Dear colleague,

The scatter of the drift velocity between repeated Monte Carlo runs determines the longitudinal diffusion coefficient of the simulated carriers and their velocity correlation time. I derive this connection below, use it to infer the parameters of a transport model from a table of such scatters, and carry the errors of the table through to each parameter.

## The data

Take electrons in homogeneous 4H-SiC, in a uniform static field of magnitude $E$ = 20 kV/cm along the $c$ axis. Let the $z$ axis point along the force on an electron, so that the drift velocity $v_d$ is positive. I write $v$ for the $z$ component of the velocity and $q>0$ for the elementary charge. One run follows $N$ = 1000 electrons for a time $T$, beginning in the steady state, and returns their total displacement divided by $NT$:

$$\hat v=\frac{1}{NT}\sum_{i=1}^{N}\int_0^T v_i(t)\,dt .\tag{1}$$

Suppose that you make $M$ = 2000 runs at each of $K=5$ durations $T_k$, all runs being statistically independent. At each duration you record the sample standard deviation $s_k$ of $\hat v$, formed with the divisor $M-1$. The values below are made for this exercise and rounded as data are, so what we infer from them describes a model and is no measured property of 4H-SiC. The last column is computed from the others for later use.

| $k$ | $T_k$ (ps) | $s_k$ (m/s) | $A_k=NT_ks_k^2/2$ (cm²/s) |
|---|---|---|---|
| 1 | 0.02 | 4420 | 1.95 |
| 2 | 0.1 | 3770 | 7.11 |
| 3 | 0.5 | 2470 | 15.3 |
| 4 | 2 | 1300 | 16.9 |
| 5 | 10 | 605 | 18.3 |

The mean of the longest runs, likewise made for the exercise, is 87950 m/s, and I take it as our estimate of $v_d$. From these six readings we want the diffusion coefficient, the collision time, the effective mass and the temperature at which collisions release the electrons.

## The variance of a finite run

My premises are that the carriers are independent and that each velocity is a stationary random process with mean $v_d$ and autocovariance

$$C(t)=\big\langle [v(t_0+t)-v_d]\,[v(t_0)-v_d]\big\rangle ,$$

which is even in $t$ and independent of $t_0$. The mean of $\hat v$ is then $v_d$. In its variance $V$ the terms that pair different carriers vanish, and $N$ equal terms remain:

$$V=\frac{1}{NT^2}\int_0^T\!\!\int_0^T C(t_1-t_2)\,dt_1\,dt_2=\frac{2}{NT}\int_0^T\Big(1-\frac tT\Big)C(t)\,dt .\tag{2}$$

The second form follows because a given lag $t=|t_1-t_2|$ occurs with weight $2(T-t)$ in the square of integration.

Let the integrals of $|C|$ and $t|C|$ over positive times be finite, and define

$$D=\int_0^\infty C(t)\,dt,\qquad \tau_c=\frac1D\int_0^\infty t\,|C(t)|\,dt ,$$

with $D>0$ as a further premise. The last integral in (2) differs from $D$ by $\int_0^\infty \min(t/T,1)\,C(t)\,dt$. Since $\min(t/T,1)\le t/T$, this difference is at most $D\tau_c/T$ in magnitude. Hence

$$V=\frac{2D}{NT}\,(1+\Delta),\qquad |\Delta|\le\frac{\tau_c}{T}.\tag{3}$$

For runs much longer than the correlation time $\tau_c$, the variance of the estimated drift velocity is therefore $2D/(NT)$.

To identify $D$, put $N=1$, so that $T\hat v$ is the displacement of one electron. By (3) its variance grows as $2DT$ at long times. Thus $D$ is the longitudinal diffusion coefficient at the applied field.

If $V=2D/(NT)$ held at all five durations, each $A_k$ would estimate the same number $D$. In the table, $A_5$ is 9.4 times $A_1$. To use the short runs we need the shape of $C(t)$, and for that a model.

## A model with three unknowns

Assume a parabolic band with mass $m$ along $c$, so that an electron accelerates at $a=qE/m$ between collisions. Collisions are Poisson events with a rate $1/\tau$ that is independent of the velocity. Each one replaces $v$ by a fresh value from a Maxwell distribution with mean zero and variance $u^2=k_B\Theta/m$, where $k_B$ is Boltzmann's constant. The unknowns are $\tau$, $m$ and the temperature $\Theta$.

In the steady state the time $t'$ since the last collision is exponentially distributed, with mean $\tau$ and variance $\tau^2$. The velocity is the sum of the fresh value and the independent gain $at'$, so its mean and variance are

$$v_d=a\tau,\qquad \sigma^2=u^2+v_d^2 .\tag{4}$$

Now let an electron have velocity $v_0$ at time zero. With probability $e^{-t/\tau}$ it has not collided by time $t$. Otherwise its last collision lies a time $t'<t$ back, with probability density $e^{-t'/\tau}/\tau$. Its mean velocity is therefore

$$\langle v(t)\rangle_{v_0}=(v_0+at)\,e^{-t/\tau}+\int_0^t at'\,e^{-t'/\tau}\,\frac{dt'}{\tau}=v_d+(v_0-v_d)\,e^{-t/\tau}.\tag{5}$$

Subtracting $v_d$, multiplying by $v_0-v_d$ and averaging over the steady state gives $C(t)=\sigma^2e^{-t/\tau}$. It follows that $\tau_c=\tau$ and

$$D=\sigma^2\tau=\frac{k_B\Theta\,\tau}{m}+v_d^2\,\tau .\tag{6}$$

With this $C(t)$, the integral (2) becomes

$$V=\frac{2D}{NT}\,f(x),\qquad f(x)=1-\frac{1-e^{-x}}{x},\qquad x=\frac T\tau .\tag{7}$$

For large $x$, $f\to1$ and we recover (3). For small $x$, $f\simeq x/2$ and $V\to\sigma^2/N$, the variance of a mean of $N$ instantaneous velocities. Long runs thus measure $D=\sigma^2\tau$, short runs measure $\sigma^2$, and the two together give $\tau$.

## The inversion

To weight the data I take $\hat v$ to be Gaussian, which is its limiting distribution for large $N$ by the central limit theorem. Then $(M-1)s_k^2/V$ has a chi-squared distribution with $M-1$ degrees of freedom and variance $2(M-1)$, and the sample mean is independent of $s_k$. Each $s_k^2$, and so each $A_k$, has the relative standard error

$$\varepsilon=\sqrt{\frac{2}{M-1}},$$

which is 3.16 % here, whatever the values of $N$ and $T$. The relative standard error of the drift velocity is $\varepsilon_v=s_5/(v_d\sqrt M)$, or 0.015 %.

A rounding error spread uniformly over a step $h$ adds a relative error $2h/(\sqrt{12}\,s_k)$ to $s_k^2$. With the $s_k$ rounded to three figures this is largest in row 4, where it is 0.44 %, less than a fifth of $\varepsilon$. I leave rounding out of the error budget, treat $E$, $N$ and the $T_k$ as free of error, and work to first order in the errors.

By (7), the expectation of $A_k$ is $Df(x_k)$, with $x_k=T_k/\tau$. The logarithmic residuals

$$e_k=\ln\frac{A_k}{D\,f(x_k)}$$

have equal errors, so we minimise $\sum_k e_k^2$ with equal weights. Their derivatives are $\partial e_k/\partial\ln D=-1$ and $\partial e_k/\partial\ln\tau=g_k$, where $g_k=g(x_k)$ and

$$g(x)=\frac{x f'(x)}{f(x)}=\frac{1-(1+x)e^{-x}}{x-1+e^{-x}} .\tag{8}$$

This sensitivity tends to 1 for short runs and falls as $1/x$ for long ones. The conditions for the minimum are

$$\sum_k e_k=0,\qquad \sum_k g_ke_k=0 .\tag{9}$$

The first makes $D$ the geometric mean of the five ratios $A_k/f(x_k)$. Inserting that into the second leaves one equation for $\tau$. Its numerical solution gives $\tau$ = 87.8 fs and $D$ = 18.1 cm²/s, with the following sensitivities and residuals.

| $k$ | $x_k$ | $f(x_k)$ | $g_k$ | $e_k/\varepsilon$ |
|---|---|---|---|---|
| 1 | 0.228 | 0.106 | 0.927 | 0.58 |
| 2 | 1.14 | 0.403 | 0.686 | -0.91 |
| 3 | 5.70 | 0.825 | 0.208 | 0.60 |
| 4 | 22.8 | 0.956 | 0.0459 | -0.82 |
| 5 | 114 | 0.991 | 0.00885 | 0.56 |

The sum $\chi^2=\sum_k e_k^2/\varepsilon^2$ is 2.5. For $K-2=3$ degrees of freedom its expectation is 3 and its standard deviation $\sqrt6$, so the data are consistent with an exponential autocovariance.

The fit of (7) to the five rows is plotted as $Df(T/\tau)$ against the duration $T$, with $D$ = 18.1 cm²/s and $\tau$ = 87.8 fs, together with the data $A_k$. The curve rises as $\sigma^2T/2$ for short runs and levels off at $D$ for long ones, and these two limits cross at $T=2\tau$. Rows 1 and 2 lie on the rise and rows 4 and 5 close to the plateau, which is why the data fix $\tau$ as well as $D$.

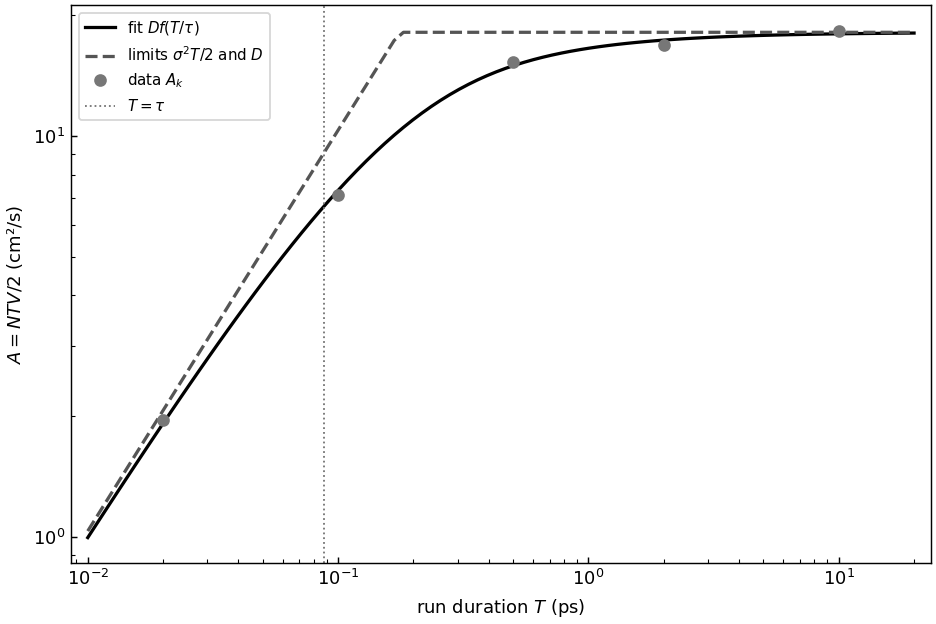

Solving (4) and (6) for the remaining quantities gives

$$\sigma=\sqrt{\frac D\tau},\qquad m=\frac{qE\tau}{v_d},\qquad k_B\Theta=\frac{qE}{v_d}\,\big(D-v_d^2\tau\big).\tag{10}$$

We find $\sigma$ = 1.44 × 10⁵ m/s, a mass of 0.351 free-electron masses, and $\Theta$ = 300 K. The ratio $r=v_d^2/u^2$ of the field-driven to the thermal part of the velocity variance is 0.598.

## How the errors carry through

Let $\delta_k$ be the error of $\ln A_k$. The $\delta_k$ are independent, each with variance $\varepsilon^2$. To first order the residuals are $\delta_k-\delta\ln D+g_k\,\delta\ln\tau$, so the fit is a straight-line regression of $\delta_k$ on $g_k$. Denote averages over the five rows by a bar and put $S=\sum_k(g_k-\bar g)^2$. The conditions (9) then give

$$\delta\ln\tau=-\frac1S\sum_k(g_k-\bar g)\,\delta_k,\qquad \delta\ln D=\bar\delta+\bar g\,\delta\ln\tau .\tag{11}$$

Here $\bar g$ = 0.375 and $S$ = 0.672. The variance of $\bar\delta$ is $\varepsilon^2/K$, and that of $\delta\ln\tau$ is $\varepsilon^2/S$. These two errors are uncorrelated, because $\sum_k(g_k-\bar g)=0$.

For any quantity $Q$ derived from the fit, write

$$\delta\ln Q=p_1\,\delta\ln D+p_2\,\delta\ln\tau+p_3\,\delta\ln v_d .$$

Substituting (11), and using the independence of the sample mean from the $s_k$, we obtain

$$\operatorname{Var}(\ln Q)=\varepsilon^2\left[\frac{p_1^2}{K}+\frac{(p_1\bar g+p_2)^2}{S}\right]+p_3^2\,\varepsilon_v^2 .\tag{12}$$

The coefficients for $\sigma$, $m$ and $\Theta$ follow by logarithmic differentiation of (10), with $D/(D-v_d^2\tau)=1+r$.

| $Q$ | $(p_1,p_2,p_3)$ | relative error (%) | value with standard error |
|---|---|---|---|
| $D$ | $(1,0,0)$ | 2.0 | (18.14 ± 0.37) cm²/s |
| $\tau$ | $(0,1,0)$ | 3.9 | (87.8 ± 3.4) fs |
| $\sigma$ | $(1/2,-1/2,0)$ | 1.4 | (1.44 × 10⁵ ± 2000) m/s |
| $m$ | $(0,1,-1)$ | 3.9 | (0.351 ± 0.014) $m_e$ |
| $\Theta$ | $(1+r,-r,-1-2r)$ | 2.3 | (300 ± 7) K |

By (11), the errors of $\ln D$ and $\ln\tau$ have covariance $\varepsilon^2\bar g/S$ and correlation coefficient $\bar g/\sqrt{S/K+\bar g^2}$, here 0.72. They therefore partly cancel in the difference $D-v_d^2\tau$ that fixes the temperature. Were you to treat them as independent, you would quote 4.0 % for $\Theta$ in place of 2.3 %.

Equation (12) also tells you which durations to choose. The error of $\tau$ is small when $S$ is large, which calls for runs on both sides of $T=\tau$. With rows 4 and 5 alone, $S$ would be $(g_4-g_5)^2/2$, and the first-order error of $\ln\tau$ would be 1.2. This exceeds 1, so those two rows give no useful value of $\tau$. They do give $D$: the single entry $A_5$ estimates it with a statistical error $\varepsilon$ and a relative bias of at most $\tau/T_5$, which is 0.88 %.

I made the data by perturbing the predictions of the model for the assumed values $\tau$ = 90 fs, $m$ = 0.36 $m_e$ and $\Theta$ = 300 K. Each of the three inferred values lies within one standard error of its assumed value.

## What this means for your next run

Suppose you want the drift velocity from a single run with a relative standard error $\eta$. Setting $V=(\eta v_d)^2$ in the long-run form of (3) gives the total simulated time

$$NT=\frac{2D}{\eta^2v_d^2}.\tag{13}$$

For $\eta$ = 0.1 % this is 469 ns, or $T$ = 469 ps with the present $N$. At that duration the bound $\tau/T$ on the correction in (3) is 1.9 × 10⁻⁴.

The $D$ in (13) has to be the one at the applied field. The mobility of the model, $\mu=v_d/E=q\tau/m$, is independent of the field, and the first term of (6) is the zero-field Einstein value $\mu k_B\Theta/q$, here 11.4 cm²/s. Using it in (13) would make your run too short by the factor $1+r$, which is 1.60.

Finally, (13) lets you trade $T$ for $N$ under the premise of a stationary start. If you instead launch the electrons with zero mean velocity, (5) gives the mean $v_d(1-e^{-t/\tau})$ at time $t$, and its average over the run is $v_df(T/\tau)$. The estimate is then low by the fraction $1-f\simeq\tau/T$, which does not decrease with $N$. In the run just planned this bias is 0.19 of the target error, and at fixed $NT$ it grows in proportion to $N$ as long as $T\gg\tau$. By (5), discarding an initial interval $t_0$ before you begin the average multiplies the bias by $e^{-t_0/\tau}$.